\section*{Reduced matrix elements of the gradient}

The gradient changes the orbital angular momentum $l$ of an electron by one unit. The Wigner--Eckart theorem puts all dependence on magnetic quantum numbers into a phase and a $3j$ symbol, and one reduced element for each allowed $l'$ remains. This guide derives these elements, rewrites them as energy differences, and applies them to the specific mass shift of the $1s2p$ terms of Li$^+$. At each question marked \textbf{Predict}, cover the lines below it and write down your answer before you read on.

\subsection*{1. Premises and conventions}

The orbitals are $\psi_{nlm}=R_{nl}(r)\,Y_{lm}(\theta,\varphi)$, with real radial functions and spherical harmonics in the Condon--Shortley phase. To keep primes free for quantum numbers, write
\begin{equation}
f(r)=R_{nl}(r),\qquad g(r)=R_{n'l'}(r).
\end{equation}
Near the origin $f$ equals $r^{l}$ times a function that is bounded together with its first derivative, and $g$ behaves likewise with $r^{l'}$. Both functions and their first derivatives decay exponentially at large $r$. Radial integrals run from $0$ to $\infty$.

A vector operator $\mathbf T$ has the spherical components
\begin{equation}
T_0=T_z,\qquad T_{\pm1}=\mp\frac{T_x\pm iT_y}{\sqrt2}.
\end{equation}
Its reduced elements are defined by the Wigner--Eckart theorem in the form
\begin{equation}
\langle n'l'm'|T_q|nlm\rangle=(-1)^{l'-m'}
\begin{pmatrix}l'&1&l\\-m'&q&m\end{pmatrix}
\langle n'l'\|\mathbf T\|nl\rangle .
\label{we}
\end{equation}
The position vector has components $r_q=r\,C_q$, where $C_q$ is the spherical component of the unit vector $\mathbf r/r$. In particular, $C_0=\cos\theta$.

\textbf{Predict.} Which values of $l'$ can the gradient reach from a given $l$?

The triangle condition of the $3j$ symbol admits $l'=l-1,\,l,\,l+1$. Inversion through the origin changes the sign of $\nabla$ and multiplies $Y_{lm}$ by $(-1)^l$. A nonzero element therefore needs $(-1)^{l'+l+1}=1$, which removes $l'=l$. Two cases remain: $l'=l+1$, and $l'=l-1$ for $l\ge1$.

\subsection*{2. The angular factor}

The reduced element of the unit vector comes first, because the gradient will inherit it. Equation \eqref{we} holds for every choice of magnetic quantum numbers, so one nonzero component fixes the reduced element. Take $m=m'=q=0$, where $Y_{l0}=\sqrt{(2l+1)/4\pi}\,P_l(\cos\theta)$. The Legendre recurrence
\begin{equation}
(2l+1)\,x\,P_l(x)=(l+1)P_{l+1}(x)+l\,P_{l-1}(x)
\end{equation}
and the normalisation of the $Y_{l0}$ give
\begin{align}
\langle l+1,0|\cos\theta|l,0\rangle&=\frac{l+1}{\sqrt{(2l+1)(2l+3)}},\label{cup}\\
\langle l-1,0|\cos\theta|l,0\rangle&=\frac{l}{\sqrt{(2l-1)(2l+1)}}.\label{cdown}
\end{align}

The $3j$ symbol with zero projections and even sum $a+b+c=2p$ has the closed form
\begin{equation}
\begin{pmatrix}a&b&c\\0&0&0\end{pmatrix}
=(-1)^p\sqrt{\frac{(2p-2a)!\,(2p-2b)!\,(2p-2c)!}{(2p+1)!}}\;
\frac{p!}{(p-a)!\,(p-b)!\,(p-c)!}.
\end{equation}
For $(a,b,c)=(l+1,1,l)$ one has $p=l+1$, and for $(l-1,1,l)$ one has $p=l$. Hence
\begin{align}
\begin{pmatrix}l+1&1&l\\0&0&0\end{pmatrix}&=(-1)^{l+1}\sqrt{\frac{l+1}{(2l+1)(2l+3)}},\\
\begin{pmatrix}l-1&1&l\\0&0&0\end{pmatrix}&=(-1)^{l}\sqrt{\frac{l}{(2l-1)(2l+1)}}.
\end{align}

\textbf{Predict.} Both matrix elements of $\cos\theta$ are positive. Do both reduced elements come out positive?

The phase in \eqref{we} is $(-1)^{l'}$ when $m'=0$. For $l'=l+1$ it cancels the sign of the $3j$ symbol. For $l'=l-1$ the product of the two signs is $(-1)^{2l-1}=-1$. Division of \eqref{cup} and \eqref{cdown} by phase and $3j$ symbol gives
\begin{equation}
\langle l+1\|\mathbf C\|l\rangle=\sqrt{l+1},\qquad
\langle l-1\|\mathbf C\|l\rangle=-\sqrt{l}.
\label{cred}
\end{equation}
The minus sign belongs to the phase convention of \eqref{we}.

\subsection*{3. The gradient as a commutator}

The gradient contains derivatives with respect to angles as well as $r$. A commutator avoids differentiating spherical harmonics one by one. For a Cartesian coordinate $x_k$ and a twice differentiable function $F$, the product rule gives
\begin{equation}
\nabla^2(x_kF)=x_k\nabla^2F+2\,\frac{\partial F}{\partial x_k}.
\end{equation}
The term with $\nabla^2x_k$ is absent because $x_k$ is linear. Since spherical components are fixed linear combinations of Cartesian ones,
\begin{equation}
\nabla_q=\tfrac12\,[\nabla^2,r_q].
\label{comm}
\end{equation}
This identity is used pointwise at $r>0$. The single point $r=0$ adds nothing to the integrals, whose integrands are bounded there or vanish after multiplication by $r^2$.

\textbf{Predict.} Why does \eqref{comm} make the angular work easy?

The Laplacian acts on a spherical harmonic times a radial function through a radial operator:
\begin{equation}
\nabla^2\bigl(fY_{lm}\bigr)=(D_lf)\,Y_{lm},\qquad
D_lf=\frac{d^2f}{dr^2}+\frac2r\frac{df}{dr}-\frac{l(l+1)}{r^2}f .
\end{equation}
Multiplication by $r_q$ is the one operation that mixes different $l$, and its angular part is already known. Expand
\begin{equation}
r_q\,fY_{lm}=\sum_{l'=l\pm1}r f\;\langle l',m+q|C_q|lm\rangle\,Y_{l',m+q}.
\end{equation}
In the first half of the commutator the Laplacian acts after this multiplication and sees $l'$. In the second half it acts before and sees $l$. Therefore
\begin{equation}
\nabla_q\bigl(fY_{lm}\bigr)=\sum_{l'=l\pm1}
\tfrac12\bigl[D_{l'}(rf)-r\,D_lf\bigr]\,
\langle l',m+q|C_q|lm\rangle\,Y_{l',m+q}.
\label{gradexp}
\end{equation}

\subsection*{4. The radial operators}

The bracket needs two derivatives of $rf$:
\begin{equation}
\frac{d(rf)}{dr}=r\frac{df}{dr}+f,\qquad
\frac{d^2(rf)}{dr^2}=r\frac{d^2f}{dr^2}+2\frac{df}{dr}.
\end{equation}
Insert them into $D_{l'}(rf)$ and subtract $rD_lf$. The second derivatives cancel, as does one pair of terms $2\,df/dr$. What is left is
\begin{equation}
D_{l'}(rf)-rD_lf=2\frac{df}{dr}+\bigl[2+l(l+1)-l'(l'+1)\bigr]\frac fr .
\end{equation}

\textbf{Predict.} Evaluate the square bracket for $l'=l+1$ and for $l'=l-1$.

For $l'=l+1$ the difference $l(l+1)-(l+1)(l+2)$ is $-2(l+1)$, so the bracket is $-2l$. For $l'=l-1$ the difference $l(l+1)-(l-1)l$ is $2l$, so the bracket is $2(l+1)$. Half of the whole expression is then
\begin{equation}
\frac{df}{dr}-\frac lr f\quad(l'=l+1),\qquad
\frac{df}{dr}+\frac{l+1}{r}f\quad(l'=l-1).
\end{equation}

Project \eqref{gradexp} on $gY_{l'm'}$. Each matrix element of $\nabla_q$ is a radial integral times the matrix element of $C_q$ with the same magnetic quantum numbers. The phase and $3j$ symbol of \eqref{we} are common to both sides and cancel. With \eqref{cred} this proves
\begin{align}
\langle n',l+1\|\nabla\|nl\rangle&=\sqrt{l+1}\int g\left(\frac{d}{dr}-\frac lr\right)f\,r^2dr,\label{up}\\
\langle n',l-1\|\nabla\|nl\rangle&=-\sqrt{l}\int g\left(\frac{d}{dr}+\frac{l+1}r\right)f\,r^2dr.\label{down}
\end{align}
No Hamiltonian has entered so far. The two orbitals may come from different potentials.

\subsection*{5. A check by exchanging the states}

\textbf{Predict.} Exchange initial and final state in \eqref{up}. Does the reduced element change sign?

Let $f$ belong to $l$ and $g$ to $l+1$. The reverse element follows from \eqref{down} with $l$ replaced by $l+1$:
\begin{equation}
\langle nl\|\nabla\|n',l+1\rangle=-\sqrt{l+1}\int f\left(\frac{dg}{dr}+\frac{l+2}{r}g\right)r^2dr .
\end{equation}
Integrate the first term by parts. The boundary term $r^2fg$ vanishes at both ends, and $d(r^2f)/dr=r^2\,df/dr+2rf$. The integral becomes
\begin{equation}
\sqrt{l+1}\int g\left(\frac{df}{dr}+\frac{2-(l+2)}{r}f\right)r^2dr ,
\end{equation}
which is \eqref{up}. The reduced element of the gradient is thus symmetric under the exchange. The reduced element of $\mathbf r$ changes sign, since \eqref{cred} gives $\sqrt{l+1}$ one way and $-\sqrt{l+1}$ the other, with the same radial integral.

\subsection*{6. The energy form}

Now let both orbitals be eigenfunctions of one Hamiltonian with a local central potential,
\begin{equation}
H=-\frac{\hbar^2}{2m_e}\nabla^2+V(r),\qquad H\psi=E\psi,\quad H\psi'=E'\psi',
\end{equation}
where $V$ is no more singular than $1/r$ at the origin and bounded at large $r$.

\textbf{Predict.} What is $[H,r_q]$?

A local potential multiplies by a function of position, so it commutes with $r_q$. The kinetic part follows from \eqref{comm}:
\begin{equation}
[H,r_q]=-\frac{\hbar^2}{m_e}\nabla_q .
\label{hr}
\end{equation}
Take the matrix element between $\psi'$ and $\psi$. Letting $H$ act to the left requires the surface term of Green's theorem to vanish. Its radial part is proportional to $r^2[\,g\,d(rf)/dr-rf\,dg/dr\,]$, which goes to zero at the origin and at infinity under the premises of Section 1. Then
\begin{equation}
(E'-E)\,\langle\psi'|r_q|\psi\rangle=-\frac{\hbar^2}{m_e}\langle\psi'|\nabla_q|\psi\rangle ,
\end{equation}
and cancelling phase and $3j$ symbol leaves
\begin{equation}
\langle n'l'\|\nabla\|nl\rangle=-\frac{m_e}{\hbar^2}(E'-E)\,\langle n'l'\|\mathbf r\|nl\rangle .
\label{energy}
\end{equation}

\textbf{Predict.} How does \eqref{energy} change if $\psi$ belongs to a potential $V$ and $\psi'$ to another potential $V'$?

Let the left Hamiltonian contain $V'$ and the right one $V$. The kinetic terms still form the commutator, but the potentials no longer cancel:
\begin{equation}
(E'-E)\langle\psi'|r_q|\psi\rangle=-\frac{\hbar^2}{m_e}\langle\psi'|\nabla_q|\psi\rangle+\langle\psi'|(V'-V)r_q|\psi\rangle .
\end{equation}
Solving for the gradient gives
\begin{equation}
\langle n'l'\|\nabla\|nl\rangle=-\frac{m_e}{\hbar^2}\Bigl[(E'-E)\langle n'l'\|\mathbf r\|nl\rangle-\langle n'l'\|(V'-V)\mathbf r\|nl\rangle\Bigr].
\label{two}
\end{equation}
The second term matters in the ion treated next, whose two orbitals are given different screening.

\subsection*{7. The specific mass shift of a $1s2p$ term}

Consider a nucleus of mass $M$ and two electrons, with total momentum zero. The nuclear momentum is $-(\mathbf p_1+\mathbf p_2)$, and its kinetic energy is
\begin{equation}
\frac{(\mathbf p_1+\mathbf p_2)^2}{2M}=\frac{p_1^2+p_2^2}{2M}+\frac{\mathbf p_1\cdot\mathbf p_2}{M}.
\end{equation}
The last term is the specific mass shift operator. It is treated here in first order, with orbitals that do not depend on $M$.

Let $u$ be the $1s$ orbital and $v$ a $2p$ orbital with magnetic quantum number $m$. They are orthogonal because their angular momenta differ. The spatial states are
\begin{equation}
\Psi_\pm=\frac{u(1)v(2)\pm v(1)u(2)}{\sqrt2}.
\end{equation}
The spin singlet is antisymmetric, so antisymmetry of the total state assigns $\Psi_+$ to $^1P$. The spin triplet is symmetric, which assigns $\Psi_-$ to $^3P$.

\textbf{Predict.} Which part of the expectation value survives, the direct or the exchange part?

The direct part is $\langle u|\mathbf p|u\rangle\cdot\langle v|\mathbf p|v\rangle$. Each factor vanishes by parity. The exchange part survives:
\begin{equation}
\langle\Psi_\pm|\mathbf p_1\cdot\mathbf p_2|\Psi_\pm\rangle
=\pm\langle u|\mathbf p|v\rangle\cdot\langle v|\mathbf p|u\rangle
=\pm\hbar^2\sum_q|\langle v|\nabla_q|u\rangle|^2 .
\end{equation}
The last step uses that $\mathbf p=-i\hbar\nabla$ is Hermitian and that the change from Cartesian to spherical components is unitary. In \eqref{we} the square of the $3j$ symbol with $l'=1$, $l=0$ is $\tfrac13$ for $q=m$ and zero otherwise. With $J=\langle2p\|\nabla\|1s\rangle$ the shifts are
\begin{equation}
\Delta E(^1P)=+K,\qquad \Delta E(^3P)=-K,\qquad K=\frac{\hbar^2J^2}{3M}.
\label{K}
\end{equation}

\subsection*{8. Numerical illustration: Li$^+$}

The model uses hydrogenic orbitals with assumed effective charges $Z_s=$ 3 for $1s$ and $Z_p=$ 2 for $2p$. With $a=Z_s/a_0$, $b=Z_p/(2a_0)$ and the Bohr radius $a_0$, the normalised radial functions are
\begin{equation}
R_{1s}=2a^{3/2}e^{-ar},\qquad R_{2p}=\frac{2}{\sqrt3}\,b^{5/2}\,r\,e^{-br}.
\end{equation}

\textbf{Predict.} Which formula gives $J$ with the least work?

Equation \eqref{up} with $l=0$ contains no $1/r$ term. Since $dR_{1s}/dr=-aR_{1s}$ and $\int r^3e^{-(a+b)r}dr=6/(a+b)^4$,
\begin{equation}
J=\int R_{2p}\frac{dR_{1s}}{dr}r^2dr=-\frac{8\sqrt3\,(ab)^{5/2}}{(a+b)^4},\qquad
K=\frac{2^6\,\hbar^2}{M}\,\frac{(ab)^5}{(a+b)^8}.
\end{equation}
The model charges give $Ja_0=$ −0.844.

For lithium-7 take a nuclear mass of 7.0144 amu. Then $K=$ 0.505 meV, or $K/(hc)=$ 4.07 cm$^{-1}$. The specific mass shift raises $^1P$ and lowers $^3P$ by this amount. It increases the difference $E(^1P)-E(^3P)$ by twice this amount, 8.15 cm$^{-1}$.

For lithium-6, with a nuclear mass of 6.0135 amu, $K/(hc)=$ 4.75 cm$^{-1}$. This contribution makes the difference in lithium-6 larger than in lithium-7 by 1.36 cm$^{-1}$.

\textbf{Predict.} What happens if the one-potential formula \eqref{energy} is applied to these two orbitals?

Their energies are $E_{1s}=-\hbar^2a^2/2m_e$ and $E_{2p}=-\hbar^2b^2/2m_e$. The reduced element of $\mathbf r$ is
\begin{equation}
\langle2p\|\mathbf r\|1s\rangle=\int R_{2p}R_{1s}\,r^3dr=\frac{2^5\sqrt3\,a^{3/2}b^{5/2}}{(a+b)^5}.
\end{equation}
Formula \eqref{energy} would return $J$ multiplied by
\begin{equation}
\frac{a^2-b^2}{2}\cdot\frac{4}{a(a+b)}=\frac{2(a-b)}{a}.
\end{equation}
For equal charges $b=a/2$ and the factor is 1, as \eqref{energy} requires. For the model charges it is 1.33, and $K$ would be wrong by the factor 1.78. The missing piece is the second term of \eqref{two}. Here $(V'-V)r=\hbar^2(a-2b)/m_e$, and including it restores
\begin{equation}
-\frac{a^2-b^2}{2}\int R_{2p}R_{1s}r^3dr+(a-2b)\int R_{2p}R_{1s}r^2dr=J .
\end{equation}
The gradient form \eqref{up} and the two-potential form \eqref{two} therefore give the same mass shift in this model.

The plot below shows $K/(hc)$ for lithium-7 against $Z_p$, with $Z_s=$ 3 held fixed, from the gradient form and from the one-potential formula \eqref{energy}. The one-potential formula overestimates $K$ wherever $Z_p<Z_s$, and the two curves meet at equal charges.

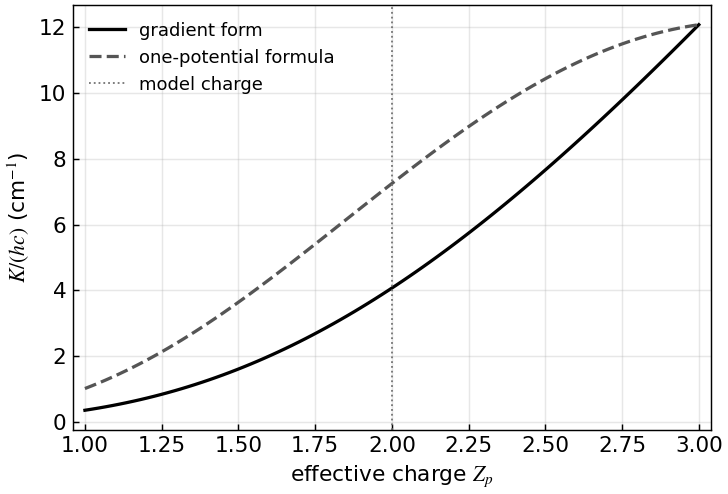

